# Sanov's theorem for Mn²⁺ Zeeman populations: where does independence enter, and what is the first correction without it?

## Question

I have $n$ Mn²⁺ ions ($S=5/2$) in dilute ZnMnSe, and I record the fractions $q_m$ found in the $M=6$ Zeeman levels. For $n$ independent draws from a distribution $p$, any $q$ with integer $nq_m$ has a probability that obeys

$$(n+1)^{-M}e^{-nD(q\|p)}\le \Pr(q)\le e^{-nD(q\|p)},\qquad D(q\|p)=\sum_m q_m\ln\frac{q_m}{p_m}.\tag{1}$$

Minimising $D$ at fixed mean energy gives $q_m\propto p_m e^{-\beta E_m}$, and the minimum is the Cramér rate function of the energy.

Now suppose that ions on neighbouring sites are exchange coupled, so that the draws are no longer independent. Which step of the argument breaks? What replaces $D$ to first order in the Mn fraction $x$? And how much do the populations and the rate function change for $x$ = 0.002, a field $B$ = 4 T and a temperature $T$ = 4 K?

## Answer

Independence enters where the probability of a configuration is written as a product over ions. To first order in $x$ it is lost through isolated pairs. They add a term to $D$, equation (7), and mix their own level populations into the Boltzmann ones, equation (9). In the model below, with its assumed parameters, the mean Zeeman energy at fixed field changes by 2.4 %, the rate function at fixed Zeeman energy changes by 4.4 % in first order, and the population of the highest level at fixed field is multiplied by 5.4.

### Conventions

The levels are $m=-5/2,\dots,5/2$, with energies $E_m=g\mu_B Bm$ and $g>0$, so $m=-5/2$ is the lowest. A configuration is the list of results when $S_z$ is measured on every ion. The mean Zeeman energy per ion is $g\mu_B B\,u$, where $u=\sum_m mq_m$, and $\beta=1/k_BT$.

The reference distribution is the thermal state at temperature $T$ in zero field, for which $p_m=1/6$. A rate function therefore measures how unlikely a fluctuation of that state is: the probability falls as $e^{-n\times\text{rate}}$, up to factors that are subexponential in $n$.

### Where independence enters

For independent ions, every configuration with fractions $q$ has the same probability,

$$\prod_m p_m^{\,nq_m}=e^{-n[H(q)+D(q\|p)]},\qquad H(q)=-\sum_m q_m\ln q_m.\tag{2}$$

The number of these configurations is $W=n!/\prod_m(nq_m)!$. Putting $p=q$ in (2) shows that $We^{-nH(q)}$ is the probability of obtaining $q$ when drawing from $q$ itself, so it is at most 1. The inequality $k!/l!\le k^{k-l}$ shows that no other set of fractions is more probable in such a draw. There are at most $(n+1)^M$ sets, so $We^{-nH(q)}\ge(n+1)^{-M}$. Multiplying (2) by $W$ gives (1).

The bounds on $W$ are a matter of counting and hold whatever the ions do. The physical assumption is the product form (2).

For the contraction, define

$$q^0_m(b)=\frac{p_me^{-bm}}{Z_1(b)},\qquad Z_1(b)=\sum_m p_me^{-bm}=\frac{\sinh 3b}{6\sinh(b/2)}.\tag{3}$$

This distribution has mean $u_1(b)=-d\ln Z_1/db$ and variance $\sigma^2(b)=-du_1/db$. For any $q$ with mean $u$,

$$D(q\|p)=D(q\|q^0(b))-bu-\ln Z_1(b).$$

Take $|u|<5/2$ and choose $b=b_0$ such that $u_1(b_0)=u$. The first term on the right is nonnegative and vanishes at $q=q^0(b_0)$, which is thus the minimiser. The minimum is

$$R_0(u)=-b_0u-\ln Z_1(b_0)=\max_b\,[-bu-\ln Z_1(b)],\tag{4}$$

which is Cramér's rate function. With $b_0=\beta g\mu_BB$, the minimiser is the Boltzmann distribution in the field $B$.

### Dropping independence

Let each cation site hold a Mn ion with probability $x$, independently of the others, and let each site have $z$ nearest neighbours. The positions are frozen. Two ions on neighbouring sites interact through $J\,\mathbf S\cdot\mathbf S'$ with $J>0$, and there is no other coupling.

An ion has no Mn neighbour with probability $(1-x)^z=1-zx+O(x^2)$. Belonging to a cluster of three or more requires two further occupied sites and has probability $O(x^2)$. To first order in $x$, a fraction

$$f=zx$$

of the ions therefore sits in isolated pairs. I call the system of $n(1-f)$ single ions and $nf/2$ pairs the *pair model*. Its clusters are independent of one another, while the two ions of a pair are correlated.

A pair has total spin $j=0,\dots,5$ and energy $\tfrac J2[j(j+1)-35/2]$. With $K=\beta J$, each state of multiplet $j$ has the zero-field probability

$$a_j=\frac{e^{-Kj(j+1)/2}}{\sum_{l=0}^5(2l+1)e^{-Kl(l+1)/2}}.$$

Measuring both projections gives the result $(m,m')$ with probability

$$\pi_{mm'}=\sum_{j=0}^5 a_j\,\bigl|\langle m,m'|j,m+m'\rangle\bigr|^2,\tag{5}$$

where the brackets are Clebsch–Gordan coefficients for two spins $5/2$. Their squares, summed over $m'$, give $(2j+1)/6$, so $\sum_{m'}\pi_{mm'}=1/6$. Each ion taken alone is still distributed according to $p$. We have removed independence and kept the one-ion distribution unchanged.

### The first correction to the rate function

Configurations with equal $q$ now have unequal probabilities, so I replace the counting argument by the generating function. It factorises over clusters:

$$\Lambda(\phi)=\frac1n\ln\Bigl\langle e^{\,n\sum_m\phi_mq_m}\Bigr\rangle=(1-f)\ln\sum_mp_me^{\phi_m}+\frac f2\ln\sum_{m,m'}\pi_{mm'}e^{\phi_m+\phi_{m'}}.$$

Introduce the tilted one-ion distribution $s_m=p_me^{\phi_m}/\sum_kp_ke^{\phi_k}$. Then

$$\Lambda(\phi)=\ln\sum_mp_me^{\phi_m}+\frac f2\ln G(s),\qquad G(s)=\sum_{m,m'}\frac{\pi_{mm'}}{p_mp_{m'}}\,s_ms_{m'}.\tag{6}$$

This function is finite and differentiable for all $\phi$. By the Gärtner–Ellis theorem, the fractions $q$ obey a large deviation principle as $n\to\infty$ at fixed $f$, with rate function

$$I(q)=\sup_\phi\Bigl[\sum_m\phi_mq_m-\Lambda(\phi)\Bigr].$$

Fix a $q$ with all $q_m>0$. At $f=0$ the supremum is reached at $s=q$ and equals $D(q\|p)$. The bracket is stationary there, so the shift of the maximiser affects its value at second order in $f$. The first-order change is the extra term of (6), evaluated at $s=q$:

$$\boxed{I(q)=D(q\|p)-\frac f2\ln G(q)+O(f^2)}\tag{7}$$

For $K=0$, completeness of the pair states gives $\pi_{mm'}=p_mp_{m'}$, so $G=1$ and Sanov's rate function returns. For any $K$, $G(p)=1$, so the typical distribution $p$ still has zero rate.

The correction can have either sign. For $K\to\infty$ every pair is a singlet, $\pi_{mm'}=\delta_{m,-m'}/6$, and

$$G(q)=6\sum_mq_mq_{-m}.$$

A nonuniform $q$ with $q_m=q_{-m}$ has $G>1$ by the Cauchy–Schwarz inequality, so pairing makes it more probable. The polarised distribution (3) with $b\ne0$ has $G=1/Z_1^2<1$, so pairing makes it less probable. Both changes are exponential in $n$, and a power of $n+1$ cannot absorb them. At large $n$ the upper bound in (1) fails where $I<D$, and the lower bound fails where $I>D$.

### The corrected contraction

Put $\phi_m=-bm$ and write $\Lambda(b)$ for the result. A pair then enters through its total projection $m+m'$, which runs from $-j$ to $j$ in each multiplet:

$$\Lambda(b)=(1-f)\ln Z_1+\frac f2\ln Z_2,\qquad Z_2(b)=\sum_{j=0}^5a_j\frac{\sinh[(j+\frac12)b]}{\sinh(b/2)}.\tag{8}$$

The definition of $I$ gives $I(q)\ge-bu-\Lambda(b)$ for every $q$ with mean $u$. Equality holds when $q_m=\partial\Lambda/\partial\phi_m$ at this $\phi$. The minimiser of $I$ at fixed Zeeman energy is therefore

$$\boxed{q_m=(1-f)\,q^0_m(b)+f\,r_m(b)},\qquad r_m(b)=\frac1{Z_2}\sum_{m'}\pi_{mm'}e^{-b(m+m')}.\tag{9}$$

Here $b$ solves $u=(1-f)u_1(b)+fu_2(b)$, and $u_2=-\tfrac12\,d\ln Z_2/db$ is the mean projection of a paired ion. The contracted rate function is $R(u)=\max_b[-bu-\Lambda(b)]$.

The total projection commutes with $\mathbf S\cdot\mathbf S'$. For $b=\beta g\mu_BB$, the weights $\pi_{mm'}e^{-b(m+m')}/Z_2$ are consequently the diagonal elements of the pair's Gibbs operator in the field, and (9) gives the thermal populations. The Boltzmann form survives for each cluster as a whole, while the one-ion populations become a mixture.

To compare with (4) at the same Zeeman energy, set $b=b_0+\delta b$ and use $G(q^0)=Z_2/Z_1^2$. Through second order in $f$ and $\delta b$,

$$-bu-\Lambda(b)=R_0-\frac f2\ln\frac{Z_2}{Z_1^2}+f(u_2-u_1)\,\delta b-\frac{\sigma^2}{2}\,\delta b^2,$$

with all functions on the right taken at $b_0$. The maximum lies at $\delta b=f(u_2-u_1)/\sigma^2$, which gives

$$R(u)=R_0(u)-\frac f2\ln\frac{Z_2}{Z_1^2}+f^2\,\frac{(u_2-u_1)^2}{2\sigma^2}+O(f^3).\tag{10}$$

The term linear in $f$ is the correction in (7), evaluated at the Boltzmann distribution. The quadratic term belongs to the pair model, which omits the larger clusters that enter at the same order in $x$.

Since $dq^0_m/db=-(m-u_1)q^0_m$, the first-order change of the populations at fixed Zeeman energy is

$$\delta q_m=f\Bigl[r_m-q^0_m-(m-u_1)\,q^0_m\,\frac{u_2-u_1}{\sigma^2}\Bigr].\tag{11}$$

At fixed field $b$ does not shift, and the last term in the bracket is absent.

### How large it is

For the Mn ions in ZnMnSe I take a model with the assumed parameters $z$ = 12, $g$ = 2 and $J/k_B$ = 20 K. The numbers that follow are results of this model. Your conditions give $f$ = 0.024, $K$ = 5.0 and $b_0=\beta g\mu_BB$ = 1.34. Equations (3) and (8) give $Z_1$ = 6.48 and $Z_2$ = 1.014. In the field, a share $a_0/Z_2$ = 96.7 % of the pairs is in the singlet.

**Populations at fixed field.** Equation (9) gives:

| $m$ | independent, $q^0_m$ | paired ion, $r_m$ | corrected, $q_m$ | $q_m/q^0_m$ |
|---|---|---|---|---|
| $-5/2$ | 0.739 | 0.167 | 0.726 | 0.981 |
| $-3/2$ | 0.193 | 0.168 | 0.192 | 0.997 |
| $-1/2$ | 0.0503 | 0.168 | 0.0532 | 1.06 |
| $+1/2$ | 0.0131 | 0.167 | 0.0168 | 1.28 |
| $+3/2$ | 0.00343 | 0.166 | 0.00733 | 2.14 |
| $+5/2$ | 8.95 × 10⁻⁴ | 0.164 | 0.00480 | 5.37 |

A single ion has $u_1$ = −2.149 and a paired ion has $u_2$ = −0.0116, so the mean is $u$ = −2.098. The magnitude of the mean Zeeman energy drops by 2.39 %, which is close to $f$.

The relative change of one population is $f(r_m/q^0_m-1)$. In the singlet limit $r_m=1/6$, and for the highest level this becomes $f(Z_1e^{5b_0/2}-1)$ = 4.45, against 4.37 from the table. The pair fraction is thus multiplied by a factor that grows as $e^{5b_0}$ at large $b_0$ in that limit, and $f\ll1$ does not ensure a small relative correction to every level.

The corrected populations fit no single temperature. Define one from two adjacent levels by $k_BT_{\rm app}=g\mu_BB/\ln(q_m/q_{m+1})$. The lowest two levels give 4.05 K and the highest two give 12.7 K, while the system is in equilibrium at 4 K.

**Rate function at fixed Zeeman energy.** Take $u=u_1(b_0)$. Independent ions have $R_0$ = 1.018. The linear term of (10) adds 0.0447, and the quadratic term adds 0.0028, less than a tenth of the linear one. Their sum with $R_0$ is 1.065; maximising $-bu-\Lambda(b)$ numerically gives $R$ = 1.066. By (11), the highest level gains 0.0035 in first order, compared with 0.0039 at fixed field.

Because $I(q^0)\ge R(u)$ and $D(q^0\|p)=R_0(u)$, the exponent at the Boltzmann distribution exceeds Sanov's by at least $n(R-R_0)$. The logarithms of the two bounds in (1) differ by $6\ln(n+1)$. The correction overtakes this whole interval at $n\approx$ 850 ions.

**Clusters of three or more.** Their effect on the table can be bounded without solving them. On the lattice, the fraction of single ions is $(1-x)^z\ge1-f$. The two sites of a pair have at most $2z-2$ other neighbours, so the fraction $f_2$ of ions in isolated pairs satisfies $f(1-x)^{2z-2}\le f_2\le f$.

Passing from the pair model to the lattice therefore takes the weight $f-f_2$ away from $r_m$ and shares it among single ions and larger clusters, whose populations lie between 0 and 1. At fixed field, each $q_m$ moves by at most

$$f-f_2\le 2z(z-1)x^2,$$

which is 0.0011 here. This is less than a third of the pair correction to the highest level. With all clusters included, the population of that level in the model lies between 4.2 and 6.5 times its value for independent ions.

The plot below shows the population of the highest level against the field at $x$ = 0.002 and $T$ = 4 K, for independent ions and for the pair model (9), together with the bounds $q_{5/2}\pm2z(z-1)x^2$ that allow for larger clusters. In weak fields the curves nearly coincide, but as the field grows the Boltzmann population falls exponentially, while the corrected one levels off near $f/6$ = 0.0040, the contribution of singlet pairs. At the field of the table and above, even the lower bound lies well above the result for independent ions.

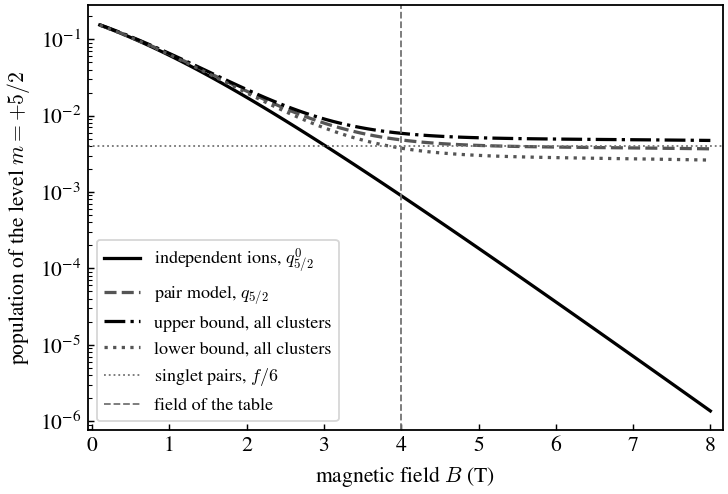

